# The 6.4 dB rule for a loss-limited travelling-wave modulator

Dear colleague,

The bandwidth of your modulator can be read from the microwave loss of its electrode, provided that velocity and impedance are matched. The band edge lies where the whole line loses 6.4 dB. The six problems below build this rule, derive how the band edge scales with length, and end with a model of your 3 mm device.

**Conventions.** Sinusoidal quantities carry the factor $e^{i\omega t}$, with $\omega=2\pi f$. The attenuation $a$ refers to voltage amplitude, so a wave falls as $e^{-az}$, and $aL$ is the total loss in nepers. The same loss in decibels is $20\log_{10}(e^{aL})$. The speed of light in vacuum is $c_0$. The drive is a small signal about a fixed reverse bias, and the photodetector has a flat response.

## Problem 1. What does the light add up?

A microwave enters an electrode of length $L$ at $z=0$ with amplitude $V_0$ and travels with the light. Source and load are matched to the line. The local phase shift per unit length is proportional to the local line voltage. Find the modulation response relative to a lossless, velocity-matched line.

**Solution.** The matched load sends back no wave, and the matched source keeps $V_0$ independent of frequency. The line voltage is therefore

$$V(z,t)=V_0\,e^{i\omega t-(a+i\beta)z},$$

with the real part understood. Light that enters at time $t_0$ reaches $z$ at $t_0+n_g z/c_0$, where $n_g$ is its group index. Put this time into the wave. The light sees

$$V_0\,e^{i\omega t_0}e^{-(a+i\delta)z},\qquad \delta=\beta-\frac{\omega n_g}{c_0}.$$

The phase shift is the integral of this voltage over $z$, times a constant. Division by the value for $a=\delta=0$ gives

$$m=\frac1L\int_0^L e^{-(a+i\delta)z}\,dz=\frac{1-e^{-(a+i\delta)L}}{(a+i\delta)L}.$$

Velocity matching means that the microwave phase index $c_0\beta/\omega$ equals $n_g$, so $\delta=0$. Then

$$m=\frac{1-e^{-x}}{x},\qquad x=aL.$$

The response is the average of the voltage along the line, not the voltage at its end. If the loss vanishes as $f\to0$, then $m\to1$ there, and $m$ is also the response relative to low frequency.

## Problem 2. Where is the electrical 3 dB point?

The Mach-Zehnder interferometer is biased at quadrature. Find the total loss $x_e$ at which the electrical signal power from the detector has fallen to one half. Compare it with the point where the optical modulation amplitude has fallen to one half.

**Solution.** At quadrature the output power is

$$P=\frac{P_0}{2}(1+\sin\phi),$$

where $\phi$ is the phase difference that the drive produces. For small $\phi$ the modulated part is $P_0\phi/2$, which is proportional to $m$. The photocurrent follows the optical power, and the electrical power in a resistor follows the square of the current. The electrical response is therefore $m^2$, and its half-power condition is

$$\frac{1-e^{-x_e}}{x_e}=\frac1{\sqrt2}.$$

This has one positive solution. To see it, write $m=\int_0^1e^{-xu}\,du$, which falls steadily from 1 at $x=0$ towards 0 at large $x$.

For the solution itself, rearrange the condition to

$$(x_e-\sqrt2)\,e^{x_e-\sqrt2}=-\sqrt2\,e^{-\sqrt2}.$$

The Lambert function $W$ is defined by $We^W=y$. One of its two real branches returns the trivial root $x=0$. The principal branch $W_0$ gives the other root:

$$x_e=\sqrt2+W_0\!\left(-\sqrt2\,e^{-\sqrt2}\right).$$

Its value is 0.738 Np, which is 6.41 dB. The voltage at the far end is then 0.478 of the voltage at the input, while the average along the line is $1/\sqrt2$ of it.

The electrical response $m^2$, in decibels relative to a lossless line, is plotted against the total line loss, with velocity and impedance matched. It falls steadily and crosses the half-power level where the whole line loses 6.41 dB.

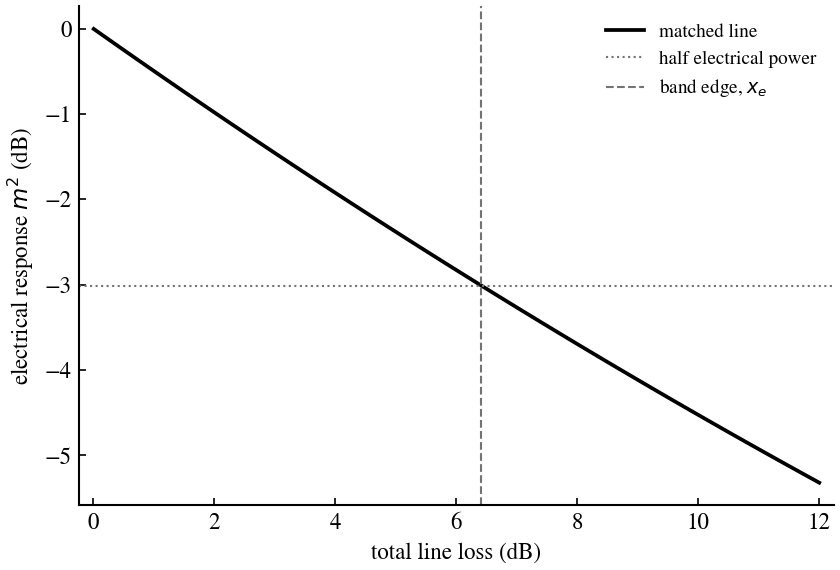

The optical condition is $m=1/2$. The same steps give

$$x_o=2+W_0(-2e^{-2}),$$

or 1.59 Np, which is 13.8 dB. A quoted bandwidth must therefore say which of the two conditions it uses. From here on, the band edge $f_e$ is the electrical one.

## Problem 3. How do the line's resistances make the loss?

Per unit length, the line has series resistance $r$, inductance $l$, shunt conductance $g$ and capacitance $c$. Find $a$ to first order in $r$ and $g$.

**Solution.** The telegraph equations give the propagation constant

$$\gamma=a+i\beta=\sqrt{(r+i\omega l)(g+i\omega c)}.$$

For $r=g=0$ it is $i\omega\sqrt{lc}$. The first-order change of the product under the root is $i\omega(rc+gl)$. Division by twice the unperturbed root gives

$$a=\frac{i\omega(rc+gl)}{2i\omega\sqrt{lc}}=\frac{r}{2Z_0}+\frac{gZ_0}{2},\qquad Z_0=\sqrt{\frac lc}.$$

The two losses add. A high impedance reduces the part from the metal and raises the part from the shunt branch. The premises are $r\ll\omega l$ and $g\ll\omega c$.

## Problem 4. How does skin-effect loss scale?

The metal has resistivity $\rho$ and is thick compared with the skin depth. The current flows over an effective width $w$, which accounts for both the signal and the return conductor. Take $g=0$ and a constant $Z_0$. Find $f_e$ as a function of $L$. Then find what changes if the light is matched to the line without the internal inductance of the metal.

**Solution.** Let $y$ be the depth below the metal surface. The electric field in the metal obeys

$$\frac{d^2E}{dy^2}=\frac{i\omega\mu_0}{\rho}E.$$

The decaying solution is

$$E=E_0e^{-(1+i)y/\delta_s},\qquad \delta_s=\sqrt{\frac{\rho}{\pi f\mu_0}}.$$

Integration of the current density $E/\rho$ over depth gives the current per width, $K=E_0\delta_s/[(1+i)\rho]$. The surface impedance is then

$$\frac{E_0}{K}=(1+i)R_s,\qquad R_s=\frac{\rho}{\delta_s}=\sqrt{\pi f\mu_0\rho}.$$

With $r=R_s/w$, Problem 3 gives

$$a_s=k_s\sqrt f,\qquad k_s=\frac{\sqrt{\pi\mu_0\rho}}{2Z_0w}.$$

The loss rises with frequency, so the response crosses the half-power level once. There $k_s\sqrt{f_e}\,L=x_e$, and

$$f_e=\left(\frac{x_e}{k_sL}\right)^2\propto L^{-2}.$$

This result assumes that the velocity match includes the internal inductance of the metal at each frequency considered. Now let the light be matched to the external inductance alone. The surface impedance has equal real and imaginary parts, so the series impedance gains $(1+i)r$. To first order, $\gamma$ gains $(1+i)r/(2Z_0)$. The unmatched phase constant therefore equals the attenuation, $\delta=a_s$. With $x=a_sL$, Problem 1 gives

$$|m|^2=\frac{1-2e^{-x}\cos x+e^{-2x}}{2x^2}.$$

This equals one half at $x=$ 0.694 Np, or 6.03 dB. The threshold is again a fixed number, so the $L^{-2}$ law stays. The band edge is multiplied by 0.883. In what follows I keep the full match.

## Problem 5. How does the junction's loss scale?

The depletion junction loads the line with a capacitance $C$ per unit length. The doped silicon that leads to it has resistance $\varrho$, measured in ohms times length, in series with that capacitance. Take $r=0$, a constant $Z_0$ and $\omega\tau\ll1$, where $\tau=\varrho C$. Find $f_e$ as a function of $L$.

**Solution.** The admittance of the branch per unit length is

$$Y=\frac{i\omega C}{1+i\omega\tau},\qquad g=\operatorname{Re}Y=\frac{\omega^2C^2\varrho}{1+\omega^2\tau^2}.$$

To lowest order in $\omega\tau$ this is $g=\omega^2C^2\varrho$. Problem 3 then gives

$$a_j=k_jf^2,\qquad k_j=2\pi^2Z_0\varrho C^2.$$

At the band edge $k_jf_e^2L=x_e$, so

$$f_e=\sqrt{\frac{x_e}{k_jL}}\propto L^{-1/2}.$$

The series resistance also takes a share of the line voltage. The junction itself receives the fraction $1/\sqrt{1+\omega^2\tau^2}$, which is below 1 by $\omega^2\tau^2/2$ to lowest order. The total attenuation from the same resistance is

$$a_jL=\frac{\omega^2\tau^2}{2}\,\frac{Z_0L}{\varrho}.$$

It is larger by the factor $Z_0L/\varrho$. When this factor is large, the resistance limits the band through travelling-wave loss rather than through local charging of the junction.

Both scaling laws are cases of one statement. If $a=kf^p$ with $p>0$, then $f_e\propto L^{-1/p}$.

## Problem 6. What does this give for the 3 mm modulator?

Your aluminium electrode enters as a model metal line on a silicon depletion modulator. The parameters are:

| Quantity | Value | Status |
|---|---|---|
| length $L$ | 3 mm | given |
| metal resistivity $\rho$ | 30 Ω nm | assumed |
| effective current width $w$ | 5 µm | assumed |
| metal thickness | 3 µm | assumed |
| line impedance $Z_0$ | 40 Ω | assumed |
| optical group index $n_g$ | 4 | assumed |
| junction height $h_j$ | 220 nm | assumed |
| depletion width $W_d$ | 100 nm | assumed |
| series resistance $\varrho$ | 5 Ω mm | assumed |
| static dielectric constant of Si, $\varepsilon$ | 11.7 at 300 K | compiled value, Ioffe Institute |

Both loss mechanisms act together. Find the band edge, its local scaling exponent, and the effect of doubling the length. The frequencies obtained belong to this model, because they rest on the assumed parameters.

**Solution.** Treat the depleted layer as a parallel-plate capacitor:

$$C=\frac{\varepsilon\varepsilon_0h_j}{W_d}.$$

This gives 0.228 pF/mm. The two matching conditions fix the total line capacitance. From $n_g=c_0\sqrt{lc}$ and $Z_0=\sqrt{l/c}$ follows

$$c=\frac{n_g}{c_0Z_0},$$

which is 0.334 pF/mm. It exceeds the junction capacitance, so a positive capacitance remains for the electrode itself, and the assumed values are compatible in this respect.

The losses add by Problem 3, and the rule of Problem 2 applies to their sum:

$$\left(k_s\sqrt{f_e}+k_jf_e^2\right)L=x_e.$$

The left side rises with frequency, so there is one solution. It is

$$f_e=$$ 23.6 GHz.

At this frequency the metal contributes 3.44 dB and the junction 2.97 dB. Their sum is the 6.41 dB of the rule.

For the local exponent, let $s$ be the metal's share of the total loss at $f_e$. Take the logarithm of the condition and differentiate:

$$d\ln L+\left[\frac s2+2(1-s)\right]d\ln f_e=0,$$

$$\frac{d\ln f_e}{d\ln L}=-\frac{2}{4-3s}.$$

For $s=1$ this is $-2$, and for $s=0$ it is $-1/2$, as in Problems 4 and 5. The model has $s=$ 0.537, and the exponent is −0.837.

The next table repeats the calculation at twice the length. The last two columns keep one loss mechanism and remove the other.

| $L$ (mm) | $f_e$, both losses (GHz) | metal loss alone (GHz) | junction loss alone (GHz) |
|---|---|---|---|
| 3 | 23.6 | 81.8 | 34.6 |
| 6 | 11.9 | 20.5 | 24.5 |

Doubling the length multiplies the combined band edge by 0.505. This lies between the factor $1/4$ of pure skin-effect loss and the factor $1/\sqrt2$ of pure junction loss.

The premises can be checked at the band edge of the 3 mm line:

- **Low-loss line.** The ratios are $r/(\omega l)=$ 0.134 and $g/(\omega c)=$ 0.115. The full square root of Problem 3 agrees with the first-order attenuation to within one part in a thousand.
- **Thick metal.** The skin depth is 0.568 µm, and 0.798 µm at the lower band edge of the doubled line. The assumed thickness is more than three skin depths in both cases.
- **Fast junction.** Here $\omega\tau=$ 0.169, and its square is 0.0285. The factor $Z_0L/\varrho$ of Problem 5 is 24.

For a measurement on a matched line, the transmitted voltage fraction is $e^{-aL}$. Plot the electrode transmission in decibels against frequency and find where it has fallen by 6.4 dB. Under the premises of Problems 1 and 2, that frequency is the electrical 3 dB bandwidth of the modulator, whichever mixture of metal and junction loss produced the curve.